# Absorption and the best dose for contrast in a DNQ–novolac resist

**Student:** The logarithmic mixing rule puts the highest contrast at the dose $E=1/C$, whatever the loading and the film thickness. But the sensitizer has to absorb light in order to react. How can the loading drop out?

**Lecturer:** Let us derive the result and find where absorption is left out. Let $c$ be the mass fraction of diazonaphthoquinone (DNQ) ester in the dry film, and $m$ the fraction of its DNQ groups still intact. First-order photolysis at intensity $I$, with rate coefficient $C$, gives $\partial m/\partial t=-CIm$. Hence $m=e^{-CE}$, where $E=\int I\,dt$ is the dose. We take Meyerhofer's rule as a premise: the logarithm of the dissolution rate $R$ is linear in the amounts of intact DNQ and of its acid product,

$$\ln R=\ln R_{\mathrm N}-acm+bc(1-m).$$

Here $R_{\mathrm N}$ is the rate of pure novolac, and $a$ and $b$ are positive constants. With $u=CE$, $K=(a+b)c$ and $R_\infty=R_{\mathrm N}e^{bc}$,

$$\ln R=\ln R_\infty-Ke^{-u},\qquad \frac{d\ln R}{d\ln E}=Kue^{-u}.\tag{1}$$

The derivative of $ue^{-u}$ is $(1-u)e^{-u}$, so the slope peaks at $E=1/C$ with height $K/e$.

**Student:** I see no assumption about absorption in those steps.

**Lecturer:** Equation (1) is local: $E$ is the dose at the point where $R$ is evaluated. The assumption enters when we read $E$ as the incident dose $E_0$ and $R$ as the rate of the whole film. That gives every depth the same dose, so it treats the film as optically thin.

To drop it, we need a contrast for the whole film. Let the thickness be $L$, let $z$ be the depth below the top, and put $\zeta=z/L$. If the development front moves straight down at the local rate, the time to clear $T$ and the contrast $\Gamma$ are

$$T=L\int_0^1\frac{d\zeta}{R(u(\zeta))},\qquad \Gamma=-\frac{d\ln T}{d\ln E_0}.\tag{2}$$

For a uniform dose, $T=L/R$ and $\Gamma$ is the slope in (1).

**Student:** Then why not insert an exponentially decaying dose and be done?

**Lecturer:** Because exposure destroys the absorber. Take Dill's absorption coefficient $Am+B$, where $A$ describes the part that bleaches and $B$ the part that stays. Assume monochromatic light at normal incidence, no reflections, and no diffusion of DNQ or acid. The Beer–Lambert law then reads $\partial I/\partial z=-(Am+B)I$. Integrate it over the exposure time, using $\int Im\,dt=(1-m)/C$ from the photolysis law:

$$\frac{du}{d\zeta}=-s(u),\qquad s(u)=\alpha\,(1-e^{-u})+\beta u.\tag{3}$$

The optical thicknesses are $\alpha=AL$ and $\beta=BL$, and the value of $u$ at the top is $x=CE_0$. The thin-film assumption is $\alpha=\beta=0$.

**Student:** Equation (3) is nonlinear, and (2) puts its solution inside a double exponential. How do you get a correction out of that?

**Lecturer:** Expand to first order in $\alpha$ and $\beta$ at fixed $x$ and $K$. Then $u\simeq x-s(x)\zeta$, and

$$\frac1{R(u)}\simeq\frac1{R(x)}\left[1+Ke^{-x}s(x)\,\zeta\right].$$

The mean of $\zeta$ over the film is $1/2$, so

$$\ln\frac LT\simeq\ln R_\infty-Ke^{-x}\left[1+\frac{s(x)}2\right].$$

To this order the film dissolves at the rate of its midplane. Applying $x\,d/dx$ gives

$$\Gamma\simeq Kxe^{-x}\left[1+\frac\alpha2\left(1-2e^{-x}\right)+\frac\beta2(x-1)\right].\tag{4}$$

The peak lies where $d\ln\Gamma/dx$ vanishes, which to first order means

$$\frac1x-1+\alpha e^{-x}+\frac\beta2=0.$$

In the terms that already carry $\alpha$ or $\beta$ we may set $x=1$. The best incident dose is therefore

$$E_0^*\simeq\frac1C\left(1+\frac\alpha e+\frac\beta2\right).\tag{5}$$

The uncorrected curve is flat at $x=1$, so this shift does not affect the height at first order. The peak contrast is (4) evaluated at $x=1$:

$$\Gamma^*\simeq\frac Ke\left[1+\frac\alpha2\left(1-\frac2e\right)\right].\tag{6}$$

**Student:** I accept the higher dose, since the midplane is shaded. But $1-2/e$ is positive, so (6) says that absorption raises the contrast. And $\beta$ has vanished. Is that a sign error?

**Lecturer:** Check it by another route. Separating variables in (3) gives $\zeta=\int_u^x dv/s(v)$. Differentiate with respect to $x$ at fixed depth:

$$\frac{\partial u}{\partial x}=\frac{s(u)}{s(x)},\qquad \frac{\partial\ln u}{\partial\ln x}=\frac{s(u)/u}{s(x)/x}.\tag{7}$$

Now $s(u)/u=\alpha(1-e^{-u})/u+\beta$. The factor multiplying $\alpha$ is the mean of $e^{-v}$ over $0<v<u$, which falls as $u$ grows. Below the surface $u<x$, so for $\alpha>0$ the second ratio in (7) exceeds one. A given fractional increase of the incident dose produces a larger fractional increase at depth, because the added light crosses resist that is already partly bleached.

The local slope still peaks at $K/e$, but the chain rule multiplies it by this ratio. At the midplane and at $x=1$, the ratio is $1+(\alpha/2)(1-2/e)$ to first order, which reproduces (6).

For $\alpha=0$ the ratio equals one. The constant absorption then rescales the midplane dose by $e^{-\beta/2}$. At first order that slides the contrast curve along the $\ln E_0$ axis and leaves its height unchanged.

**Student:** How large is all this for a g-line resist with 15 weight percent DNQ ester?

**Lecturer:** Take a model resist with that loading. Its other parameters are assumed, so the results belong to the model:

- mixing coefficients $a$ = 25 and $b$ = 15;
- $C$ = 0.015 cm²/mJ at the g-line;
- $A=A_0c$, with $A_0$ = 4 µm⁻¹;
- $B$ = 0.05 µm⁻¹ and $L$ = 1 µm.

These give $K$ = 6.0, $\alpha$ = 0.60 and $\beta$ = 0.05. By (5) the best dose rises by 24.6%, of which 22.1 percentage points come from the bleachable absorption and 2.5 from the constant part. By (6) the peak contrast rises by 7.9%.

**Student:** But you expanded in $Ke^{-x}s(x)$, the first-order drop of $\ln R$ across the film. At $x=1$ that is 0.95. Why should I trust the first term?

**Lecturer:** We can compare it with the unexpanded model. Let $w$ be the value of $u$ at the bottom, and use (3) to change the integration variable in (2):

$$\int_w^x\frac{du}{s(u)}=1,\qquad T=L\int_w^x\frac{du}{s(u)R(u)}.$$

The first equation fixes $w$. Differentiate the second, with $dw/dx=s(w)/s(x)$ from (7):

$$\Gamma=\frac{xL}{T\,s(x)}\left[\frac1{R(w)}-\frac1{R(x)}\right].\tag{8}$$

The factor $R_\infty$ cancels. Maximizing (8) numerically gives the last row of this table.

| Treatment | $CE_0^*$ | $E_0^*$ (mJ/cm²) | $\Gamma^*$ |
|---|---|---|---|
| Optically thin, (1) | 1 | 66.7 | 2.21 |
| First order, (5) and (6) | 1.25 | 83.0 | 2.38 |
| Unexpanded, (8) | 1.30 | 86.8 | 2.41 |

Without the expansion, the best dose rises by 30.3% and the peak contrast by 9.3%. First order underestimates both changes, and in each case the remainder is less than a third of the first-order correction.

**Student:** What do I lose if I ignore the shift and expose at $1/C$?

**Lecturer:** At $x=1$, equation (8) gives $\Gamma$ = 2.31, which is 4.0% below the peak. That loss is of second order, because (4) at $x=1$ already equals (6).

Compared with the optically thin contrast (1), the unexpanded contrast (8) peaks higher and at a larger dose, as the plot against $x=CE_0$ shows for $K$ = 6.0, $\alpha$ = 0.60 and $\beta$ = 0.05. Absorption lowers the contrast at small doses and raises it at large ones. The peak is broad, so the first-order dose $x$ = 1.25 gives almost the full height, and even $x=1$ costs little.

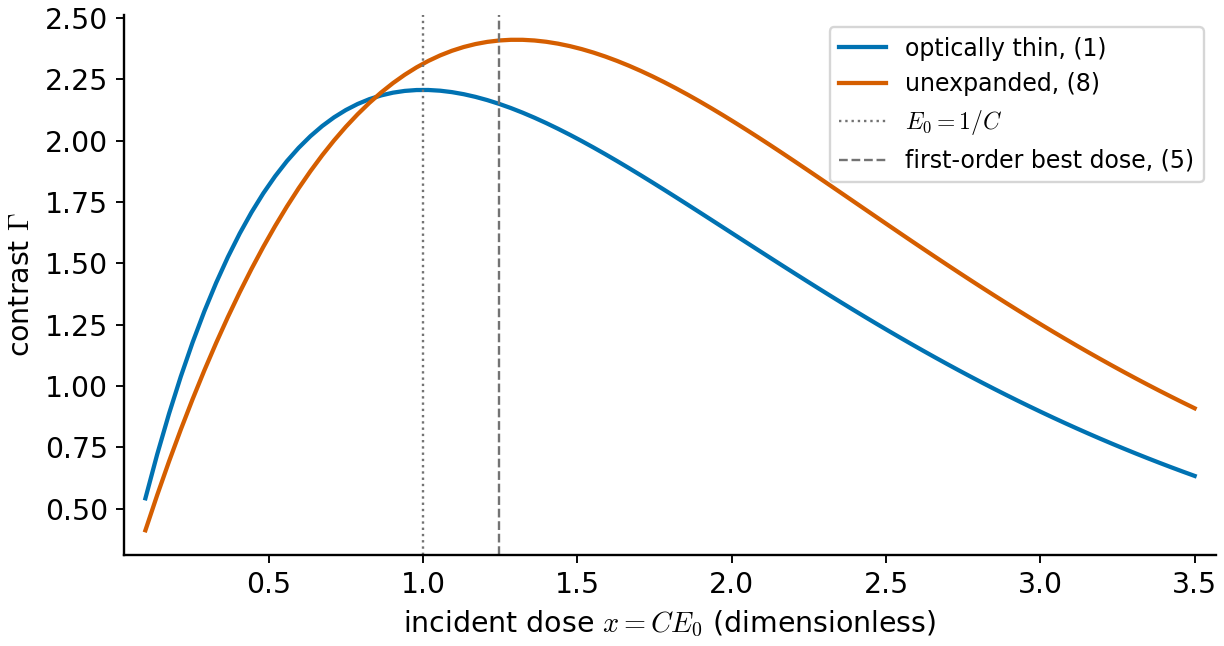

**Student:** So the loading does not drop out of the best dose after all.

**Lecturer:** It drops out in the limit of zero optical thickness. Keep logarithmic mixing, first-order photolysis, Dill absorption without reflection and vertical development, and put $\alpha=A_0cL$ into (5). To first order in the optical thicknesses,

$$CE_0^*\simeq1+\left(\frac{A_0c}{e}+\frac B2\right)L.$$

At this order the best dose grows linearly with loading and with thickness, and it is independent of the mixing coefficients $a$ and $b$.